Dear colleague,

In the model of your cell set out below, the hot-electron tail above the ballistic energy limit falls off with increasing energy, over whole phonon steps, at a rate set by the lattice temperature, whatever the shape of the distribution below that limit. More precisely, let $f(W)$ be the mean occupancy of states at kinetic energy $W$, let $V$ be the potential drop that heats the electrons, and let $E_p$ be the phonon energy. Then, for whole numbers $n$,
\begin{equation}
f(qV+nE_p)=f(qV)\,\exp\!\left(-\frac{nE_p}{k_BT_L}\right),
\label{eq:claim}
\end{equation}
where $q>0$ is the elementary charge, $k_B$ is Boltzmann's constant and $T_L$ is the lattice temperature. I derive this below from a balance of phonon absorption and emission, and then evaluate it for the same cell at 400 K.

\section*{Premises and conventions}

Energies $W$ are measured from the conduction-band edge. I consider a volume at the end of the potential drop, in which the potential is flat. The premises are these.

\begin{enumerate}
\item Electrons start at the band edge and enter the volume with $W\le qV$. Entry, exit and field heating may act in any way for $W\le qV$; all three are set to zero for $W>qV$.
\item Electron-electron scattering is left out. Elastic scattering may be present, since it moves electrons between states of equal energy and leaves $f(W)$ unchanged.
\item All inelastic scattering is by phonons of one energy $E_p$, with $E_p<qV$. These phonons are in equilibrium at $T_L$ and uncorrelated with the electrons.
\item The squared coupling between a state at $W$ and a state at $W+E_p$ has the same positive value $C(W)$ for every such pair of states.
\item Occupancies are low, so that the Pauli factors $1-f$ are replaced by 1.
\item The band has no gap between its edge and a finite top $W_{\mathrm{top}}$, with $W_{\mathrm{top}}>qV+E_p$. Its levels are dense enough to be described by a continuous density of states.
\item The distribution is stationary, and $f(W)>0$ in the last interval of width $E_p$ up to $qV$.
\end{enumerate}

I count states of one spin orientation, because the phonons of this model do not flip spins. The density of states $g(W)$ and the mean occupancy $f(W)$ are defined by
\begin{equation}
g(W)=\sum_a\delta(W-W_a),\qquad
g(W)f(W)=\sum_a\delta(W-W_a)\,f_a ,
\label{eq:defs}
\end{equation}
where $a$ labels the states in the volume, and $W_a$ and $f_a$ are their energies and occupancies.

\section*{Absorption and emission between two states}

Write the electron-phonon coupling as
\begin{equation}
H'=\sum_Q\left(B_Q\,b_Q+B_Q^\dagger\,b_Q^\dagger\right),
\end{equation}
where $b_Q$ removes a phonon from mode $Q$ and $B_Q$ acts on the electron. Take a lower state $a$ and an upper state $u$ with $W_u=W_a+E_p$. The step from $a$ to $u$ absorbs a phonon. The step from $u$ to $a$ emits one.

For a mode that holds $m$ phonons, the phonon parts of the two squared matrix elements are
\begin{equation}
|\langle m-1|b_Q|m\rangle|^2=m,\qquad
|\langle m+1|b_Q^\dagger|m\rangle|^2=m+1 .
\label{eq:ladderop}
\end{equation}
The electron parts are equal, because $\langle a|B_Q^\dagger|u\rangle$ is the complex conjugate of $\langle u|B_Q|a\rangle$. Their sum over modes is the squared coupling of premise 4,
\begin{equation}
C(W_a)=\sum_Q|\langle u|B_Q|a\rangle|^2 .
\end{equation}
Both expressions in (\ref{eq:ladderop}) are linear in $m$, so the thermal average replaces $m$ by the mean phonon number $N$. This number is the same for all modes, because they share one energy and one temperature. Fermi's golden rule then gives
\begin{eqnarray}
\Gamma_{a\to u}&=&\frac{2\pi}{\hbar}\,C(W_a)\,N\,\delta(W_u-W_a-E_p),\\
\Gamma_{u\to a}&=&\frac{2\pi}{\hbar}\,C(W_a)\,(N+1)\,\delta(W_u-W_a-E_p).
\end{eqnarray}

\section*{The mean phonon number}

Let $y=\exp(-E_p/k_BT_L)$. A mode holds $m$ phonons with a probability proportional to $y^m$. Since $0<y<1$, the two sums needed are
\begin{equation}
\sum_{m=0}^{\infty}y^m=\frac{1}{1-y},\qquad
\sum_{m=0}^{\infty}m\,y^m=\frac{y}{(1-y)^2},
\end{equation}
the second being $y$ times the derivative of the first. Their quotient is the mean number,
\begin{equation}
N=\frac{y}{1-y}=\frac{1}{\exp(E_p/k_BT_L)-1},\qquad
N+1=\frac{1}{1-y}.
\end{equation}
Hence
\begin{equation}
r\equiv\frac{N}{N+1}=y=\exp\!\left(-\frac{E_p}{k_BT_L}\right).
\label{eq:r}
\end{equation}
The lattice temperature enters the problem through this ratio of absorption to emission.

\section*{The net flux in energy}

Let $U(W)\,dW$ be the number of upward transitions per unit time that start in the interval $dW$ at $W$. Summing over pairs of states gives
\begin{eqnarray}
U(W)&=&\sum_{a,u}\delta(W-W_a)\,f_a\,\Gamma_{a\to u}\nonumber\\
&=&\frac{2\pi}{\hbar}C(W)N
\left[\sum_a\delta(W-W_a)f_a\right]
\left[\sum_u\delta(W_u-W-E_p)\right]\nonumber\\
&=&\frac{2\pi}{\hbar}C(W)\,N\,g(W)\,g(W+E_p)\,f(W).
\end{eqnarray}
The second line uses the first delta function to replace $W_a$ by $W$. The third line uses the definitions (\ref{eq:defs}).

The downward transitions that end in the same interval are summed in the same way, with $f_u$ in place of $f_a$:
\begin{equation}
D(W)=\frac{2\pi}{\hbar}C(W)\,(N+1)\,g(W)\,g(W+E_p)\,f(W+E_p).
\end{equation}
With the abbreviation
\begin{equation}
A(W)=\frac{2\pi}{\hbar}C(W)\,g(W)\,g(W+E_p),
\end{equation}
the net upward flux between $W$ and $W+E_p$ is
\begin{equation}
J(W)=U(W)-D(W)=A(W)\left[N f(W)-(N+1)f(W+E_p)\right].
\label{eq:J}
\end{equation}
Both directions carry the same product of densities of states. That product therefore affects how fast electrons are exchanged, but not the ratio of occupancies at which the exchange balances.

\section*{Why the net flux vanishes}

The number of electrons per unit energy at $W$ changes through the link from below, the link to above, and the remaining processes $S(W)$, namely entry, exit and field heating:
\begin{equation}
\frac{\partial}{\partial t}\left[g(W)f(W)\right]=J(W-E_p)-J(W)+S(W).
\label{eq:balance}
\end{equation}
For $W>qV$ premise 1 gives $S(W)=0$, and in the stationary state the left side is zero. Therefore
\begin{equation}
J(W-E_p)=J(W)\qquad (W>qV).
\label{eq:constant}
\end{equation}

This equation makes the flux equal on successive links, and it would still allow a constant flux different from zero. The end of the band settles the matter. Choose a starting energy $W_0$ with $qV-E_p<W_0\le qV$ and form the ladder
\begin{equation}
W_n=W_0+nE_p,\qquad n=0,1,\ldots,M,
\end{equation}
where $W_M$ is the highest rung inside the band. Premise 6 ensures $M\ge1$. Every rung with $n\ge1$ lies above $qV$, so (\ref{eq:constant}) applies to each of them. Write $J_n=J(W_n)$ for the flux on the link from rung $n$ to rung $n+1$.

Rung $M$ has no state one phonon energy above it, so its upper link carries nothing: $J_M=0$. Applying (\ref{eq:constant}) to the rungs $M,M-1,\ldots,1$ in turn gives
\begin{equation}
0=J_M=J_{M-1}=\cdots=J_1=J_0 .
\label{eq:zero}
\end{equation}
The last member, $J_0$, belongs to the link that crosses the ballistic limit, or starts on it. No balance was needed on rung 0, where the field may still deliver electrons.

\section*{The tail}

On each link below rung $M$ the factor $A$ is positive. Setting (\ref{eq:J}) to zero and using (\ref{eq:r}) gives
\begin{equation}
\frac{f(W_{n+1})}{f(W_n)}=\frac{N}{N+1}
=\exp\!\left(-\frac{E_p}{k_BT_L}\right),\qquad 0\le n<M.
\label{eq:step}
\end{equation}
Multiplying the first $n$ of these ratios yields
\begin{equation}
f(W_n)=f(W_0)\exp\!\left(-\frac{nE_p}{k_BT_L}\right).
\label{eq:ladder}
\end{equation}
The ladder that starts at $W_0=qV$ gives (\ref{eq:claim}). With $W=qV+nE_p$ it reads
\begin{equation}
f(W)=f(qV)\exp\!\left(-\frac{W-qV}{k_BT_L}\right).
\label{eq:tail}
\end{equation}

Three consequences bear on how you would read a measured tail.

First, (\ref{eq:tail}) relates energies that are whole phonon steps apart. Between them, define $P(W)=f(W)\exp[(W-qV)/k_BT_L]$. Equation (\ref{eq:step}) then says
\begin{equation}
P(W+E_p)=P(W)\qquad (W>qV-E_p,\ W+E_p<W_{\mathrm{top}}).
\end{equation}
The tail is thus an exponential times a periodic factor. That factor is copied from the last interval of width $E_p$ below the limit. Where $f$ is differentiable, the slope averaged over one step is
\begin{equation}
\frac{1}{E_p}\int_W^{W+E_p}\frac{d\ln f}{dW'}\,dW'
=\frac{1}{E_p}\ln\frac{f(W+E_p)}{f(W)}=-\frac{1}{k_BT_L},
\end{equation}
while the local slope follows the periodic factor as well. A temperature is therefore to be read from points separated by whole phonon steps.

The two tails in the figure meet at every whole phonon step from $qV$, although their local slopes differ between these points. Plotted is $f(W)/f(qV)$ at $T_L=$ 400 K for an assumed phonon energy of 60 meV, once with constant $P$ and once with the periodic factor $P(W)/P(qV)=[2+\cos(2\pi(W-qV)/E_p)]/3$, chosen as an example.

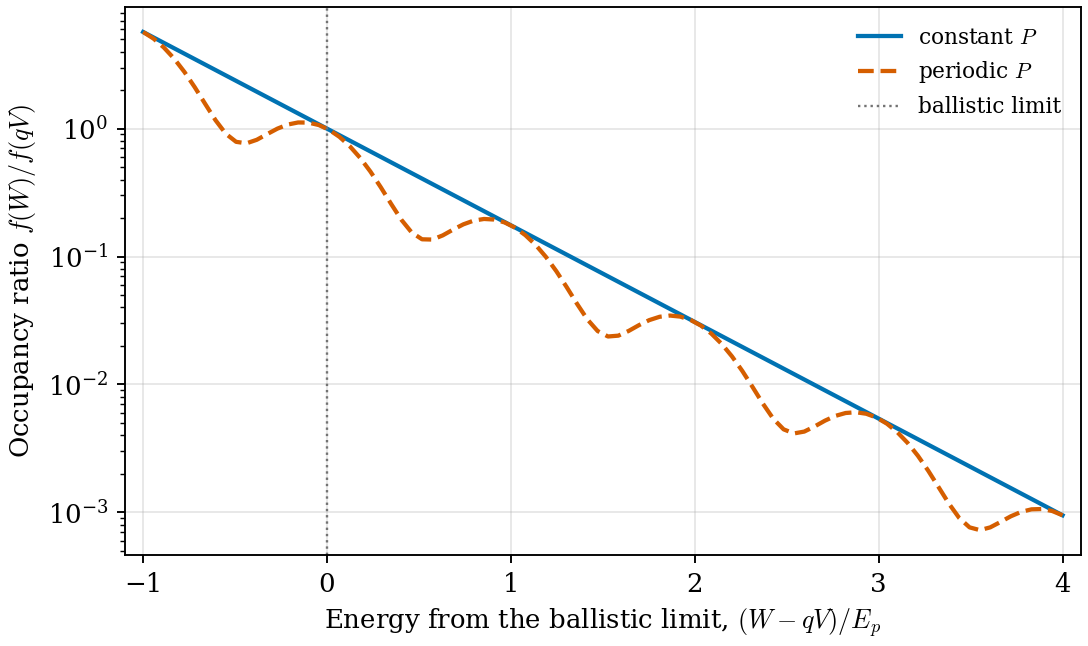

Second, the result concerns the occupancy per state. The number of electrons per unit energy is $gf$, and its ratio over one step is
\begin{equation}
\frac{g(W+E_p)f(W+E_p)}{g(W)f(W)}=\frac{g(W+E_p)}{g(W)}\exp\!\left(-\frac{E_p}{k_BT_L}\right).
\end{equation}
An energy spectrum has to be divided by the density of states before (\ref{eq:tail}) is applied to it.

Third, the phonon balance fixes ratios and leaves the scale $f(qV)$ open. For a fixed energy $W$ on the ladder, and with $V$ and $E_p$ independent of temperature, the normalised tail obeys
\begin{equation}
-\frac{\partial}{\partial(1/k_BT_L)}\ln\frac{f(W)}{f(qV)}=W-qV .
\end{equation}
Its activation energy is the distance above the ballistic limit. The activation energy of $f(W)$ itself contains a further part from $f(qV)$.

\section*{What a sink does to the tail}

Injection into the storage layer removes electrons from the tail, so premise 1 needs a criterion. Suppose that rung $m\ge1$ loses electrons at a rate $\gamma_m\ge0$ per electron, and keep all other premises. With $g_m=g(W_m)$, $f_m=f(W_m)$ and $A_m=A(W_m)$, the stationary balance becomes
\begin{equation}
J_{m-1}-J_m=\gamma_m g_m f_m .
\end{equation}
Adding these equations from $m=n+1$ to $m=M$ and using $J_M=0$ gives
\begin{equation}
J_n=\Lambda_n,\qquad \Lambda_n=\sum_{m=n+1}^{M}\gamma_m g_m f_m .
\end{equation}
Each link now carries the total loss above it. Let $D_n=A_n(N+1)f_{n+1}$ be the downward flux on that link. The upward flux is $A_nNf_n=D_n+\Lambda_n$. Dividing $D_n$ by this expression gives
\begin{equation}
\frac{f_{n+1}}{f_n}=\frac{r}{1+\Lambda_n/D_n}.
\label{eq:loss}
\end{equation}
A sink lowers the ratio or leaves it unchanged. Since $1\le1+s\le e^s$ for $s\ge0$, the product of the first $n$ ratios is bounded by
\begin{equation}
r^n\exp\!\left(-\sum_{m=0}^{n-1}\frac{\Lambda_m}{D_m}\right)
\le\frac{f_n}{f_0}\le r^n .
\label{eq:bound}
\end{equation}
Sinks are negligible for the tail at rung $n$ when the sum in (\ref{eq:bound}) is much smaller than 1. On the last link the ratio $\Lambda_{M-1}/D_{M-1}$ equals $\gamma_M/\nu_M$, where $\nu_M=A_{M-1}(N+1)/g_M$ is the phonon emission rate per electron on the top rung. There the criterion says that an electron must be far more likely to emit a phonon than to leave.

\section*{The same cell at 400 K}

As a model of the cell I take an assumed potential drop $V$ of 2.5 V and an assumed phonon energy $E_p$ of 60 meV. The barrier edge of the storage stack is assumed to lie ten phonon steps above the ballistic limit. The limit is then at 2.50 eV and the barrier edge at
\begin{equation}
W_B=qV+10E_p,
\end{equation}
which is 3.10 eV. The band of the model extends above $W_B$, and sinks above the ballistic limit are assumed to be absent, as in premise 1. For comparison I keep $V$, $E_p$ and $W_B$ unchanged and also evaluate the cell at 300 K. Equations (\ref{eq:r}) and (\ref{eq:tail}) give the following values.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & at 300 K & at 400 K \\
\hline
Thermal energy $k_BT_L$ & 25.9 meV & 34.5 meV \\
Mean phonon number $N$ & 0.109 & 0.213 \\
Ratio over one step, $r$ & 0.0982 & 0.175 \\
Tail factor $f(W_B)/f(qV)$ & 8.33 × 10⁻¹¹ & 2.76 × 10⁻⁸ \\
\hline
\end{tabular}
\end{center}

The tail factor rises between the two temperatures by
\begin{equation}
\frac{[f(W_B)/f(qV)]_{T_2}}{[f(W_B)/f(qV)]_{T_1}}
=\exp\!\left[\frac{W_B-qV}{k_B}\left(\frac{1}{T_1}-\frac{1}{T_2}\right)\right],
\end{equation}
with $T_1$ the lower and $T_2$ the higher temperature. For this model cell the rise is a factor of 331. It multiplies whatever change $f(qV)$ itself undergoes, so the occupancy at the barrier edge grows by this factor if $f(qV)$ stays the same.

Yours sincerely